# Appendix A. Pair creation in the collision of two fast charges

## A.1 Conventions and premises

We set $\hbar=c=1$ and $\alpha=e^2/4\pi$, use the metric $(+,-,-,-)$, and denote the electron mass by $m$. Two charges $Z_1e$ and $Z_2e$ move parallel to one axis with four-velocities $u_1,u_2$ and rapidities $y_1>y_2$. Their relative Lorentz factor is $\gamma=u_1\cdot u_2=\cosh Y$, where $Y=y_1-y_2$. In a frame where they move in opposite directions with large Lorentz factors $\gamma_1$ and $\gamma_2$, one has $\gamma\simeq2\gamma_1\gamma_2$. Up to terms that vanish at high energy,

$$L\equiv\ln(\gamma_1\gamma_2)=\ln\frac{\gamma}{2},\qquad Y=\ln2\gamma=L+\ln4 . \tag{A1}$$

For a target at rest, $L$ means $\ln(\gamma/2)$. We abbreviate

$$\nu_i=Z_i\alpha,\qquad \sigma_0=\frac{28}{27\pi}\left(\frac{Z_1Z_2\alpha^2}{m}\right)^2 . \tag{A2}$$

The premises are the following.

1. The charges are pointlike and so heavy that they move uniformly. They act on the electron field as classical external fields, and radiative corrections are left out.
2. The cross section $\sigma$ is the mean number of $e^+e^-$ pairs per collision, integrated over the impact parameter. Its lowest order in $\nu_1$ and $\nu_2$ is the Born cross section $\sigma_B$.
3. The limit is $Y\gg1$ at fixed $\nu_i$. The terms in $Y^3$ and $Y^2$ are derived, with a remainder of order $\sigma_0Y$.
4. The Breit–Wheeler cross section (A10) and the eikonal formula for pair creation by a photon, (A13) with (A14), are taken as known.

## A.2 Structure of the Born cross section

In the Lorenz gauge the potential of charge $i$ has the Fourier transform

$$A_i^\mu(p)=2\pi Z_ie\,u_i^\mu\,\frac{\delta(p\cdot u_i)}{-p^2},$$

apart from a phase that fixes the position of its trajectory. The Born amplitude takes one photon, of four-momentum $p_i$, from each charge. The delta function says that this photon has no energy in the rest frame of its source. If $\mathbf k_i$ is its transverse momentum and $q_i$ the magnitude of its longitudinal momentum in that frame, then $-p_i^2=k_i^2+q_i^2$.

Let the pair have four-momentum $P=p_1+p_2$, squared mass $s=P^2$, transverse mass $M_\perp=(s+P_\perp^2)^{1/2}$ and rapidity $y$. Since $p_2\cdot u_2=0$, we have $P\cdot u_2=p_1\cdot u_2$, or $M_\perp\cosh(y-y_2)=q_1\sinh Y$. The same holds with the charges exchanged. Define $\eta_1=y_1-y$ and $\eta_2=y-y_2$, so that $\eta_1+\eta_2=Y$. In the central region, where both $\eta_i$ are large,

$$q_i=M_\perp e^{-\eta_i}. \tag{A3}$$

In this region the longitudinal part of $p_i$ equals $q_iu_i$ up to corrections exponentially small in $\eta_i$. Conservation of the pair current $j$, $p_i\cdot j=0$, then gives $u_i\cdot j=\mathbf k_i\cdot\mathbf j_\perp/q_i$. Each charge therefore acts as a beam of photons polarised along $\mathbf k_i$.

The intensity of this beam follows from the transverse electric field, whose Fourier amplitude has the magnitude $|E|=|Z_i|ek_i/(k_i^2+q_i^2)$. By Parseval's theorem the energy of the pulse is $\int_0^\infty(d\omega/\pi)\int d^2k\,|E|^2/(2\pi)^2$. Division by the photon energy $\omega_i$ gives the number of photons,

$$dn_i=\frac{Z_i^2\alpha}{\pi^2}\,\frac{d\omega_i}{\omega_i}\,\frac{k_i^2\,d^2k_i}{(k_i^2+q_i^2)^2}. \tag{A4}$$

With $\omega_{1,2}=\tfrac12M_\perp e^{\pm y}$ one has $d\omega_1d\omega_2/\omega_1\omega_2=ds\,dy/M_\perp^2$, and so

$$\frac{d\sigma_B}{dy}=\int\frac{ds}{s}\int\prod_{i=1}^2\left[\frac{Z_i^2\alpha}{\pi^2}\frac{k_i^2\,d^2k_i}{(k_i^2+q_i^2)^2}\right]S(s,\mathbf k_1,\mathbf k_2). \tag{A5}$$

The function $S$ contains the squared two-photon amplitude, the phase space of the pair and the factor $s/M_\perp^2$. For $q_i\ll m$ it is independent of $y$, by invariance under longitudinal boosts. As $k_1,k_2\to0$, its average over directions becomes the cross section $\sigma_{\gamma\gamma}(s)$ for unpolarised real photons. This falls as $(\ln s)/s$, so the integral is governed by $s$ of order $m^2$. There the electron propagators make $S$ vary on the scale $k_i\sim m$ and cut off larger momenta.

Split each transverse integral at a momentum $k_0$ with $q_i\ll k_0\ll m$. Above $k_0$ the quantity $q_i$ drops out. Below $k_0$ the function $S$ takes its value at $k_i=0$, and

$$\int_0^{k_0^2}\frac{k^2\,dk^2}{(k^2+q^2)^2}=\ln\left(1+\frac{k_0^2}{q^2}\right)-\frac{k_0^2}{k_0^2+q^2}\simeq2\ln\frac{k_0}{q}-1 . \tag{A6}$$

Each transverse integral is thus a linear function of $\ln q_i$, with a slope fixed by the real-photon limit.

Apply this first to a real photon that strikes a single charge $Z$, so that there is one transverse integral. The Born cross section is

$$\sigma_\gamma^B=\frac{2Z^2\alpha}{\pi}\,I\left[\left\langle\ln\frac mq\right\rangle+\kappa\right],\qquad I=\int_{4m^2}^\infty\frac{ds}{s}\,\sigma_{\gamma\gamma}(s). \tag{A7}$$

Angular brackets denote the average over $s$ with the weight $\sigma_{\gamma\gamma}\,ds/(sI)$. The pure number $\kappa$ collects the constant in (A6) and the contribution of $k>k_0$. It is independent of $q$ and of $Z$.

By (A3) and (A6), the double integral (A5) is linear in $\eta_1$ and linear in $\eta_2$. The coefficient of $\eta_1$ comes from $k_1\to0$. It equals $2Z_1^2\alpha/\pi$ times the cross section (A7) on charge 2, taken at $q=\sqrt s\,e^{-\eta_2}$. The coefficient of $\eta_2$ follows by exchanging the charges. These two conditions fix the distribution up to a constant:

$$\frac{d\sigma_B}{dy}=\frac{4Z_1^2Z_2^2\alpha^2}{\pi^2}\,I\,(\eta_1+c_0)(\eta_2+c_0)+\text{const}, \tag{A8}$$

$$c_0=\kappa-\frac12\left\langle\ln\frac{s}{m^2}\right\rangle . \tag{A9}$$

It remains to find $I$, the mean logarithm and $\kappa$.

## A.3 Moments of the two-photon cross section

With $v=(1-4m^2/s)^{1/2}$, the Breit–Wheeler cross section is

$$\sigma_{\gamma\gamma}=\frac{\pi\alpha^2}{2m^2}(1-v^2)\left[(3-v^4)\ln\frac{1+v}{1-v}-2v(2-v^2)\right]. \tag{A10}$$

Put $w=1-v^2=4m^2/s$, so that $ds/s=2v\,dv/w$. Both required moments follow from

$$G(\epsilon)=\frac{m^2}{\pi\alpha^2}\int\frac{ds}{s}\,w^\epsilon\sigma_{\gamma\gamma}=\int_0^1dv\,w^\epsilon\left[(2+2w-w^2)\,v\ln\frac{1+v}{1-v}-2(1-w^2)\right].$$

Define

$$B(\epsilon)=\int_0^1w^\epsilon\,dv=\frac{\sqrt\pi\,\Gamma(\epsilon+1)}{2\,\Gamma(\epsilon+3/2)}.$$

An integration by parts, using $v\,dv=-dw/2$, gives

$$\int_0^1v\,w^\epsilon\ln\frac{1+v}{1-v}\,dv=\frac{B(\epsilon)}{\epsilon+1}.$$

The recurrence $B(\epsilon+1)=B(\epsilon)(2\epsilon+2)/(2\epsilon+3)$ then reduces all terms to multiples of $B(\epsilon)$:

$$G(\epsilon)=B(\epsilon)\left[-\frac{2\epsilon}{\epsilon+1}+\frac{4(\epsilon+1)}{2\epsilon+3}\left(\frac1{\epsilon+2}+\frac{\epsilon+2}{\epsilon+3}\right)\right]. \tag{A11}$$

At $\epsilon=0$ the square bracket has the value $14/9$ and the derivative $-5/3$, while $B(0)=1$ and $B'(0)=\ln4-2$. Since $\ln(s/m^2)=\ln4-\ln w$,

$$I=\frac{14\pi\alpha^2}{9m^2},\qquad\left\langle\ln\frac{s}{m^2}\right\rangle=\ln4-\frac{G'(0)}{G(0)}=\frac{43}{14}. \tag{A12}$$

## A.4 The constant κ

Replace the Coulomb potential by one of finite range, giving a potential energy of magnitude $\nu e^{-R/a}/R$ at distance $R$, with $\nu=Z\alpha$ and $ma\gg1$. In the denominators of (A4) and (A5) this changes $q^2$ into $q^2+a^{-2}$, and it leaves $S$ unchanged. A photon of energy $\omega$ striking the charge at rest has $q=s/2\omega$. At energies so high that $q\ll1/a$, the bracket in (A7) therefore becomes $\ln(ma)+\kappa$, with the same $\kappa$ as before.

In this limit the formation length $1/q$ of the pair exceeds the range of the field, which is the condition for the eikonal formula. The electron and positron cross the field at a fixed transverse separation $\mathbf r$ and acquire phases of opposite sign. At impact parameter $b$ the phase is the integral of the potential energy along a straight line, $\chi(b)=2\nu K_0(b/a)$, where $K_n$ denotes a modified Bessel function. The formula reads

$$\sigma_\gamma=\int_0^1dz\int d^2r\,W(z,r)\,\sigma_d(r),\qquad\sigma_d=2\int d^2b\,\Big\{1-\cos\big[\chi(b)-\chi(|\mathbf b-\mathbf r|)\big]\Big\}. \tag{A13}$$

Here $z$ is the fraction of the energy carried by the electron, and the squared wave function of the pair in the photon is

$$W=\frac{\alpha m^2}{2\pi^2}\Big\{\big[z^2+(1-z)^2\big]K_1^2(mr)+K_0^2(mr)\Big\}. \tag{A14}$$

In the Born approximation $\sigma_d$ is the integral of the squared phase difference. The Fourier transform of $\chi$ is $4\pi\nu/(k^2+a^{-2})$, so Parseval's theorem gives

$$\sigma_d^B=16\pi\nu^2\int_0^\infty\frac{[1-J_0(kr)]\,k\,dk}{(k^2+a^{-2})^2}=8\pi\nu^2a^2\left[1-\frac ra K_1\!\left(\frac ra\right)\right].$$

The weight $W$ confines $r$ to values of order $1/m\ll a$. Expansion of $K_1$ gives, with Euler's constant $\gamma_E$,

$$\sigma_d^B=4\pi\nu^2r^2\left[\ln\frac{2a}{r}-\gamma_E+\frac12\right]. \tag{A15}$$

The integral over $z$ turns the braces in (A14) into $\tfrac23K_1^2+K_0^2$. For the radial integral we put $x=mr$ and use

$$\int_0^\infty x^{3+\epsilon}K_n^2(x)\,dx=2^{1+\epsilon}\,\frac{\Gamma(2+\frac\epsilon2+n)\,\Gamma^2(2+\frac\epsilon2)\,\Gamma(2+\frac\epsilon2-n)}{\Gamma(4+\epsilon)}. \tag{A16}$$

At $\epsilon=0$ this equals $2/3$ for $n=1$ and $1/3$ for $n=0$. Its logarithmic derivative gives the corresponding mean values of $\ln x$, namely $\ln2-\gamma_E-\tfrac1{12}$ and $\ln2-\gamma_E+\tfrac16$. Hence

$$\sigma_\gamma^B=\frac{4\alpha\nu^2}{m^2}\left[\frac49\left(\ln ma+\frac7{12}\right)+\frac13\left(\ln ma+\frac13\right)\right]=\frac{28\alpha\nu^2}{9m^2}\left[\ln ma+\frac{10}{21}\right].$$

The prefactor agrees with $2Z^2\alpha I/\pi$ as given by (A12). Comparison of the constants with (A7) and (A9) yields

$$\kappa=\frac{10}{21},\qquad c_0=\frac{10}{21}-\frac{43}{28}=-\frac{89}{84}. \tag{A17}$$

## A.5 The Born cross section

With (A12), the prefactor in (A8) equals $6\sigma_0$. The integral over the rapidity interval between the two charges is

$$6\sigma_0\int_0^Y(Y-\eta_2+c_0)(\eta_2+c_0)\,d\eta_2=\sigma_0\left(Y^3+6c_0Y^2+6c_0^2Y\right). \tag{A18}$$

The constant in (A8) contributes a term of order $\sigma_0Y$. So do the end regions, where one $\eta_i$ is of order one and (A8) does not apply: their width is of order one, and in each of them one transverse integral has lost its logarithm while the other is at most of order $Y$. Beyond the ends one $q_i$ exceeds $m$ and grows exponentially with rapidity, so that the photon number (A4) cuts the distribution off. Therefore

$$\sigma_B=\sigma_0\left[Y^3-\frac{89}{14}Y^2+O(Y)\right], \tag{A19}$$

and, by (A1),

$$\sigma_B=\frac{28}{27\pi}\left(\frac{Z_1Z_2\alpha^2}{m}\right)^2\left[L^3-\left(\frac{89}{14}-6\ln2\right)L^2+O(L)\right]. \tag{A20}$$

The cubic term is the Landau–Lifshitz cross section. Two of its logarithms come from the transverse momenta of the photons and the third from the rapidity of the pair.

The remainder is supplied by Racah's formula, which holds for unscreened point charges in the Born approximation up to terms that vanish as $Y\to\infty$. Its first two terms are those of (A19), and the other two are quoted without derivation:

$$\frac{\sigma_B}{\sigma_0}=Y^3-\frac{89}{14}Y^2+\left(\frac{185}{14}+\frac{\pi^2}{4}\right)Y-\left(\frac{87}{7}+\frac{13\pi^2}{56}-\frac34\zeta(3)\right). \tag{A21}$$

Substitution of $Y=L+\ln4$ gives

$$\sigma_B=\sigma_0\left[L^3-2.198\,L^2+3.821\,L-1.632\right]. \tag{A22}$$

## A.6 The Coulomb correction

Formula (A13) contains all orders in $\nu$. Consider the difference $\delta\sigma_d=\sigma_d-\sigma_d^B$. For $b,r\ll a$ the phase difference is $2\nu\tau$, where $\tau=\ln(|\mathbf b-\mathbf r|/b)$, and

$$\delta\sigma_d=2\int d^2b\,\left(1-\cos2\nu\tau-2\nu^2\tau^2\right).$$

At $b\gg r$ the quantity $\tau$ is of order $r/b$, so the integrand falls as $b^{-4}$. The integral is therefore governed by $b\sim r\sim1/m$. It does not depend on $a$, and the eikonal condition for this part of the field is $q\ll m$. The correction is thus the same with and without screening.

Use bipolar coordinates $(\tau,\varphi)$ with poles at $\mathbf b=0$ and $\mathbf b=\mathbf r$. The area element and its angular integral are

$$d^2b=\frac{r^2}{4}\frac{d\tau\,d\varphi}{(\cosh\tau-\cos\varphi)^2},\qquad\int_0^{2\pi}\frac{d\varphi}{(\cosh\tau-\cos\varphi)^2}=\frac{2\pi\cosh\tau}{|\sinh\tau|^3}.$$

The integrand is even in $\tau$. We fold the range and integrate by parts, with boundary terms that vanish at both ends:

$$\delta\sigma_d=2\pi r^2\int_0^\infty\frac{\cosh\tau}{\sinh^3\tau}\left(1-\cos2\nu\tau-2\nu^2\tau^2\right)d\tau=2\pi\nu r^2\int_0^\infty\frac{\sin2\nu\tau-2\nu\tau}{\sinh^2\tau}\,d\tau .$$

Insert $1/\sinh^2\tau=4\sum_{n\ge1}ne^{-2n\tau}$. All terms have the same sign and may be integrated separately, which gives

$$\delta\sigma_d=4\pi\nu^2r^2\sum_{n=1}^\infty\left(\frac{n}{n^2+\nu^2}-\frac1n\right)=-4\pi\nu^2r^2f(\nu), \tag{A23}$$

$$f(\nu)=\nu^2\sum_{n=1}^\infty\frac{1}{n(n^2+\nu^2)}=\operatorname{Re}\psi(1+i\nu)+\gamma_E , \tag{A24}$$

where $\psi$ is the digamma function. Comparison with (A15) shows that the higher orders subtract $f(\nu)$ from the logarithm, so that $\kappa$ is replaced by $\kappa-f(\nu)$ in (A7). For an unscreened charge, $q=s/2\omega$ and (A12) then give the Davies–Bethe–Maximon formula,

$$\sigma_\gamma=\frac{28\alpha\nu^2}{9m^2}\left[\ln\frac{2\omega}{m}-\frac{109}{42}-f(\nu)\right]. \tag{A25}$$

Now return to the collision of two charges. The logarithm $\eta_i$ comes from $k_i\ll m$, that is, from distances $b\gg r$ from charge $i$. There the squared phase difference gives $\int d^2b/b^2$, whereas every higher power gives an integral that converges at large $b$. A term with the factor $\eta_1$ therefore takes a single photon from charge 1, both in the amplitude and in its conjugate. Its coefficient is $2Z_1^2\alpha/\pi$ times the photon cross section on charge 2, now to all orders in $\nu_2$. The same holds with the charges exchanged. Terms of higher order in both charges have neither logarithm and add to the constant in (A8). With $f_i=f(\nu_i)$,

$$\frac{d\sigma}{dy}=6\sigma_0(\eta_1+c_0-f_1)(\eta_2+c_0-f_2)+\text{const}. \tag{A26}$$

The part that grows with the $\eta_i$ differs from the Born distribution by $-6\sigma_0(f_2\eta_1+f_1\eta_2)$. Each $\eta_i$ integrates to $Y^2/2$, and $Y^2=L^2+O(L)$. Hence $\sigma=\sigma_B+\sigma_C+O(\sigma_0L)$, with

$$\sigma_C=-\frac{28}{9\pi}\left(\frac{Z_1Z_2\alpha^2}{m}\right)^2\big[f(Z_1\alpha)+f(Z_2\alpha)\big]L^2 . \tag{A27}$$

Since $f$ is even and positive for $\nu\ne0$, this correction lowers the cross section for either sign of the charges. To the same accuracy, (A19) and (A27) combine into

$$\sigma=\sigma_0\left[X^3+O(Y)\right],\qquad X=Y-\frac{89}{42}-f_1-f_2 . \tag{A28}$$

## A.7 Screening of one charge

Let charge 2 have the screened potential of Section A.4. The factor $\eta_2+c_0-f_2$ in (A26) is then replaced by

$$\Lambda=\left\langle\ln\frac{m}{(q_2^2+a^{-2})^{1/2}}\right\rangle+\kappa-f_2 .$$

For $q_2\gg1/a$ this equals $\xi\equiv\eta_2+c_0-f_2$. For $q_2\ll1/a$ it saturates at

$$\ell=\ln(ma)+\frac{10}{21}-f_2 . \tag{A29}$$

At fixed $s$, the logarithm in $\Lambda$ lies below the smaller of $\ln(m/q_2)$ and $\ln(ma)$ by $\tfrac12\ln(1+e^{-2|t|})$, where $t=\ln(q_2a)$. The integral of this difference over rapidity is $\pi^2/24$. The average over $s$ rounds the corner over a further interval of order one. Setting $\Lambda=\min(\xi,\ell)$ therefore changes the cross section by a term of order $\sigma_0Y$.

The other factor in (A26) is $X-\xi$. Moving the limits of integration to $\xi=0$ and $\xi=X$ is again a change of order $\sigma_0Y$. For $X>\ell$, and up to this remainder,

$$\frac{\sigma_{\rm scr}}{\sigma_0}=6\int_0^\ell(X-\xi)\,\xi\,d\xi+6\ell\int_\ell^X(X-\xi)\,d\xi=X^3-(X-\ell)^3 . \tag{A30}$$

For $X\le\ell$ the result is (A28). For $X\gg\ell$ the leading term of (A30) is $3\ell X^2$: one power of the collision logarithm has been replaced by the fixed screening logarithm. The local exponent of (A30),

$$p=\frac{d\ln\sigma_{\rm scr}}{d\ln X}=\frac{3X(2X-\ell)}{3X^2-3X\ell+\ell^2}, \tag{A31}$$

equals 3 at $X=\ell$ and tends to 2 as $X/\ell\to\infty$.

## A.8 A muon on iron

A muon with $|Z_1|=1$, mass 105.66 MeV and energy 100 GeV strikes an iron atom at rest, $Z_2=26$. The atom is modelled as a point nucleus with the static screened potential of Section A.4 and an assumed screening length $a$ of 0.016 nm. The screened results belong to this model.

The Lorentz factor is $\gamma=946$, so that $Y=7.55$ and $L=6.16$. The scale (A2) is $\sigma_0$ = 9.44 × 10⁻²⁸ cm². Equation (A24) gives $f_1$ = 6.40 × 10⁻⁵ and $f_2$ = 0.0420. With $ma=41.4$, the logarithms of (A28) and (A29) are $X=5.38$ and $\ell=4.16$.

| Quantity | Formula | In units of $\sigma_0$ | In cm² |
|---|---|---|---|
| Landau–Lifshitz term | $\sigma_0L^3$ | 234 | 2.21 × 10⁻²⁵ |
| Born cross section | (A22) | 172 | 1.62 × 10⁻²⁵ |
| Leading Coulomb correction | (A27) | −4.78 | −4.51 × 10⁻²⁷ |
| Unscreened, with Coulomb correction, remainder omitted | (A28) | 156 | 1.47 × 10⁻²⁵ |
| Screened, with Coulomb correction, remainder omitted | (A30) | 154 | 1.46 × 10⁻²⁵ |

The Landau–Lifshitz term exceeds the Born cross section by a factor of 1.36. The leading Coulomb correction amounts to 2.8 % of the Born cross section.

Screening enters (A30) at $X=\ell$, which corresponds to a muon energy of 29 GeV. At 100 GeV the saturated interval has the length $X-\ell=1.2$, and the exponent (A31) has fallen from 3 to 2.88. The screening term $(X-\ell)^3=1.8$ is smaller than the remainder of the unscreened Born problem, for which (A21) exceeds $(Y+2c_0)^3$ by 12. At this energy (A30) gives a cross section of 1.5 × 10⁻²⁵ cm² per model atom, up to its remainder of order $\sigma_0Y$.

The cross section in units of $\sigma_0$ is plotted against the muon energy for $Z_2=26$ and $a=0.016$ nm, in four approximations. The Landau–Lifshitz term lies above the Born result throughout, while (A28) lies below it, both because of the Coulomb correction and because its remainder is omitted. The screened curve coincides with (A28) up to 29 GeV, where $X=\ell$, and then falls below it by $(X-\ell)^3$, a difference that is barely visible at 100 GeV but grows steadily with energy.

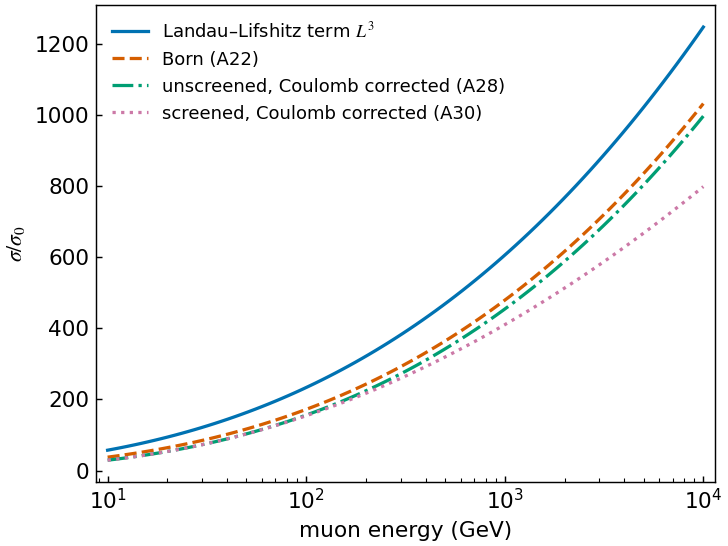

